# Exponential threshold roll-off with drain-induced barrier lowering

## Statement

Consider an n-channel MOS transistor on a uniformly doped p-type body, with channel length $L$, drain bias $V_{ds}\ge 0$, and source and body grounded. Let $V_{bi}$ be the built-in potential of the source junction, $\phi_{st}$ the surface potential that defines threshold, and

$$\psi=V_{bi}-\phi_{st}>0 .$$

Let $\Delta V_{th}=V_{th}(L,V_{ds})-V_{th0}$ be the threshold shift from the long-channel value $V_{th0}$. Under premises 1–5 below,

$$\Delta V_{th}=-\frac{2\psi+V_{ds}+2\sqrt{\psi(\psi+V_{ds})}\,\cosh(L/2\ell)}{2\sinh^2(L/2\ell)},\qquad \ell^2=\frac{\varepsilon_s W t_{ox}}{\eta\,\varepsilon_{ox}} .$$

For $L/\ell\to\infty$ at fixed $\psi$ and $V_{ds}$, the leading term is

$$\boxed{\Delta V_{th}\simeq-2\sqrt{\psi(\psi+V_{ds})}\;e^{-L/(2\ell)}}$$

and the drain-induced barrier lowering (DIBL) coefficient is, to the same order,

$$-\frac{\partial V_{th}}{\partial V_{ds}}\simeq\sqrt{\frac{\psi}{\psi+V_{ds}}}\;e^{-L/(2\ell)} .$$

## Conventions and premises

The coordinate $x$ runs from source ($x=0$) to drain ($x=L$), and $y$ runs from the oxide interface ($y=0$) into the silicon. The potential $\phi(x,y)$ is measured from the neutral body, and $\phi_s(x)=\phi(x,0)$. The elementary charge is $q>0$.

1. Up to threshold, the silicon under the gate is depleted to a constant depth $W$. Its charge density is $-qN_A$, and $\partial\phi/\partial y=0$ at $y=W$.
2. The oxide, of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, carries a uniform vertical field. Interface charge is included in the flat-band voltage $V_{FB}$.
3. The depth average of $\partial^2\phi/\partial x^2$ over $0<y<W$ equals $\phi_s''(x)/\eta$, with a constant $\eta>0$.
4. The junctions fix $\phi_s(0)=V_{bi}$ and $\phi_s(L)=V_{bi}+V_{ds}$.
5. Threshold is the gate voltage $V_g$ at which the minimum of $\phi_s$ along the channel equals $\phi_{st}$. This minimum of the potential is the maximum of the electron's potential energy, that is, the top of the barrier.

## Proof

### Step 1: equation for the surface potential

Poisson's equation in the depleted silicon is

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=\frac{qN_A}{\varepsilon_s}.$$

Integrate it over $0<y<W$. Premise 3 turns the first term into $W\phi_s''/\eta$. The second term gives $-\partial\phi/\partial y|_{y=0}$, because the derivative vanishes at $y=W$. Continuity of the normal displacement at the interface reads

$$-\varepsilon_s\left.\frac{\partial\phi}{\partial y}\right|_{y=0}=C_{ox}(V_g-V_{FB}-\phi_s),\qquad C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}} .$$

Hence

$$\frac{\varepsilon_sW}{\eta}\,\phi_s''+C_{ox}(V_g-V_{FB}-\phi_s)=qN_AW .$$

Division by $C_{ox}$ gives

$$\ell^2\phi_s''-\phi_s+\phi_L=0,\qquad \phi_L=V_g-V_{FB}-\frac{qN_AW}{C_{ox}} .$$

Without lateral curvature, $\phi_s=\phi_L$. The long-channel threshold therefore satisfies $\phi_L=\phi_{st}$, which gives $V_{th0}=V_{FB}+\phi_{st}+qN_AW/C_{ox}$. For any gate voltage,

$$\phi_L=\phi_{st}+V_g-V_{th0} .$$

At the threshold of the short device, $V_g-V_{th0}=\Delta V_{th}$. Write $\delta=-\Delta V_{th}$, so that $\phi_L=\phi_{st}-\delta$ there.

### Step 2: potential along the channel

Set $u=\phi_s-\phi_L$, $\lambda=L/\ell$, $a=V_{bi}-\phi_L$ and $b=a+V_{ds}$. Then $\ell^2u''=u$ with $u(0)=a$ and $u(L)=b$, so

$$u(x)=\frac{a\sinh[(L-x)/\ell]+b\sinh(x/\ell)}{\sinh\lambda}=Pe^{x/\ell}+Qe^{-x/\ell},$$

$$P=\frac{b-ae^{-\lambda}}{2\sinh\lambda},\qquad Q=\frac{ae^{\lambda}-b}{2\sinh\lambda}.$$

### Step 3: the minimum

Let $a>0$ and $b<a\cosh\lambda$. Since $b\ge a$, $P>0$. The second condition is equivalent to $Q>P$, so $Q>0$ as well. Then $u'=0$ at

$$x_0=\frac{\ell}{2}\ln\frac QP>0 .$$

The condition $x_0<L$ is equivalent to $a<b\cosh\lambda$, which holds because $b\ge a$ and $\cosh\lambda>1$. As $u''=u/\ell^2>0$, the point $x_0$ is the minimum, and

$$u_{min}=2\sqrt{PQ}=\frac{\sqrt{2ab\cosh\lambda-a^2-b^2}}{\sinh\lambda}.$$

Because $a^2+b^2=2ab+V_{ds}^2$, this is the same as

$$u_{min}^2\sinh^2\lambda=2ab(\cosh\lambda-1)-V_{ds}^2 .$$

### Step 4: threshold condition

At threshold, $u_{min}=\phi_{st}-\phi_L=\delta$, while $a=\psi+\delta$ and $b=\psi+V_{ds}+\delta$. Put $\kappa=\cosh\lambda-1=2\sinh^2(\lambda/2)$, so $\sinh^2\lambda=\kappa(\kappa+2)$. The condition becomes

$$\kappa(\kappa+2)\delta^2=2\kappa(\psi+\delta)(\psi+V_{ds}+\delta)-V_{ds}^2 .$$

Collecting powers of $z=\kappa\delta$ gives

$$z^2-2(2\psi+V_{ds})z-2\kappa\psi(\psi+V_{ds})+V_{ds}^2=0 .$$

With $(2\psi+V_{ds})^2-V_{ds}^2=4\psi(\psi+V_{ds})$ and $\kappa+2=2\cosh^2(\lambda/2)$, the larger root is

$$z=2\psi+V_{ds}+2\sqrt{\psi(\psi+V_{ds})}\cosh(\lambda/2).$$

Division by $\kappa$ gives the closed form in the statement.

This root meets the conditions of Step 3. It has $\delta>0$, hence $a>0$. The condition $b<a\cosh\lambda$ reads $V_{ds}<\kappa(\psi+\delta)$, and it holds because $\kappa\delta=z>V_{ds}$. Since $\delta$ is positive, squaring the threshold condition introduced no false sign.

The threshold is also unique. The coefficient of $\phi_L$ in $\phi_s(x)$ is

$$1-\frac{\sinh(x/\ell)+\sinh[(L-x)/\ell]}{\sinh\lambda}=1-\frac{\cosh[(2x-L)/2\ell]}{\cosh(L/2\ell)},$$

which is positive for $0<x<L$. Suppose two values $\phi_{L1}<\phi_{L2}$ both gave the minimum $\phi_{st}$. The minimum for $\phi_{L2}$ lies at an interior point, since both end potentials exceed $\phi_{st}$. At that point the potential for $\phi_{L1}$ would be below $\phi_{st}$, a contradiction.

### Step 5: long-channel expansion

Let $\tau=e^{-L/(2\ell)}$. Substituting $\cosh(\lambda/2)=(1+\tau^2)/(2\tau)$ and $\sinh^2(\lambda/2)=(1-\tau^2)^2/(4\tau^2)$ gives

$$\delta=\frac{2\tau\left[\sqrt{\psi(\psi+V_{ds})}\,(1+\tau^2)+(2\psi+V_{ds})\,\tau\right]}{(1-\tau^2)^2}.$$

For $\tau\to0$,

$$\delta=2\sqrt{\psi(\psi+V_{ds})}\;\tau\left[1+\frac{2\psi+V_{ds}}{\sqrt{\psi(\psi+V_{ds})}}\,\tau+O(\tau^2)\right].$$

The leading term is the boxed law. Neglecting the next term requires

$$e^{-L/(2\ell)}\ll\frac{\sqrt{\psi(\psi+V_{ds})}}{2\psi+V_{ds}} .$$

Differentiating the expression for $\delta$ at fixed $\tau$ gives

$$\frac{\partial\delta}{\partial V_{ds}}=\frac{\tau\left[\sqrt{\psi/(\psi+V_{ds})}\,(1+\tau^2)+2\tau\right]}{(1-\tau^2)^2},$$

whose leading term is the stated DIBL coefficient. $\blacksquare$

## Illustration: bulk silicon nMOS with a 65 nm gate

The model device is at 300 K, and its channel length is assumed equal to the gate length. Compiled values for silicon are the band gap $E_g=$ 1.12 eV (Dahvyd Wing 2021) and the static dielectric constant 11.7 (Ioffe Institute).

The assumed parameters are:

- body doping $N_A=$ 2 × 10¹⁸ cm⁻³ and intrinsic density $n_i=$ 10¹⁰ cm⁻³;
- oxide thickness 1.5 nm and relative oxide permittivity 3.9;
- $\eta=$ 1.

Further assumptions are full ionisation, Boltzmann statistics in the body, an intrinsic level at midgap, and a source Fermi level at the conduction-band edge. With $\phi_B=(k_BT/q)\ln(N_A/n_i)$ and the threshold criterion $\phi_{st}=2\phi_B$,

$$V_{bi}=\frac{E_g}{2q}+\phi_B,\qquad \psi=\frac{E_g}{2q}-\phi_B .$$

The constant depth $W$ is set to the long-channel depletion depth at $\phi_{st}$. Integrating $\partial^2\phi/\partial y^2=qN_A/\varepsilon_s$ twice from $\phi=\partial\phi/\partial y=0$ at $y=W$ gives $W=\sqrt{2\varepsilon_s\phi_{st}/(qN_A)}$.

The results are $\phi_{st}=$ 0.988 V, $\psi=$ 0.0659 V, $W=$ 25.3 nm and $\ell=$ 10.7 nm. Thus $L/(2\ell)=$ 3.05 and $e^{-L/(2\ell)}=$ 0.0475.

| $V_{ds}$ (V) | $\Delta V_{th}$, leading term (mV) | $\Delta V_{th}$, closed form (mV) |
|---|---|---|
| 0.05 | −8.30 | −9.18 |
| 1 | −25.2 | −30.5 |

At the higher drain bias, the leading term is 0.826 of the closed form. The top of the barrier then lies 19.4 nm from the source. Between the two drain biases, the threshold falls by 22.4 mV per volt of drain bias in the closed form and by 17.8 mV per volt in the leading term. These shifts belong to the model device with the parameters assumed above.

The closed form is compared with the leading term as the channel length $L$ varies, at drain biases of 0.05 V and 1 V and with the other parameters of the model device held fixed. On the logarithmic axis, the leading term is a straight line for each bias, and the closed form lies above it and approaches it as $L$ grows. At a given length, the relative gap is wider at the higher drain bias.

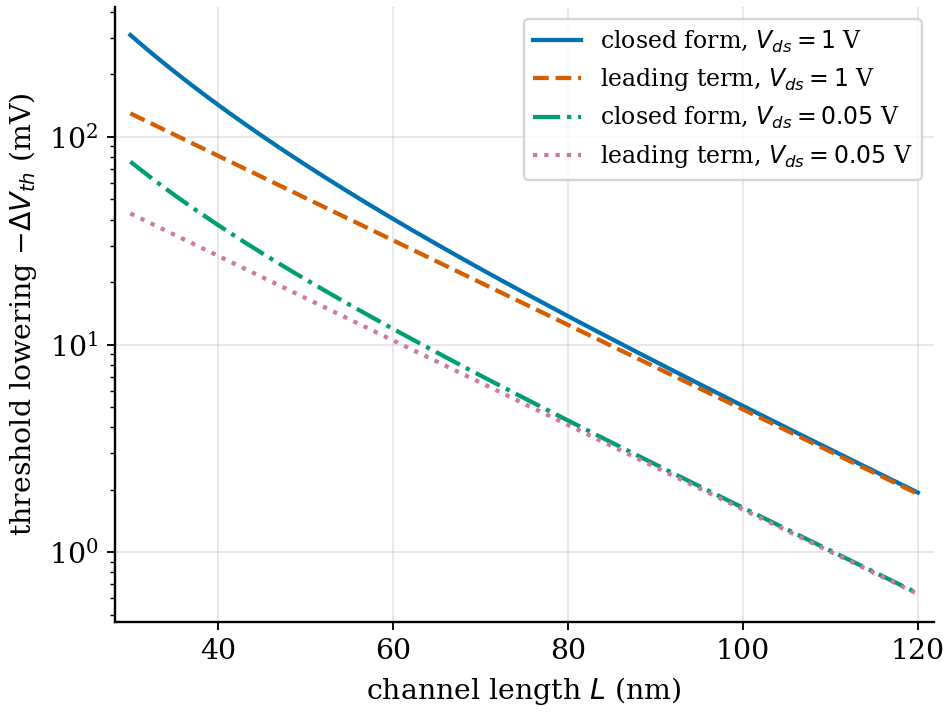

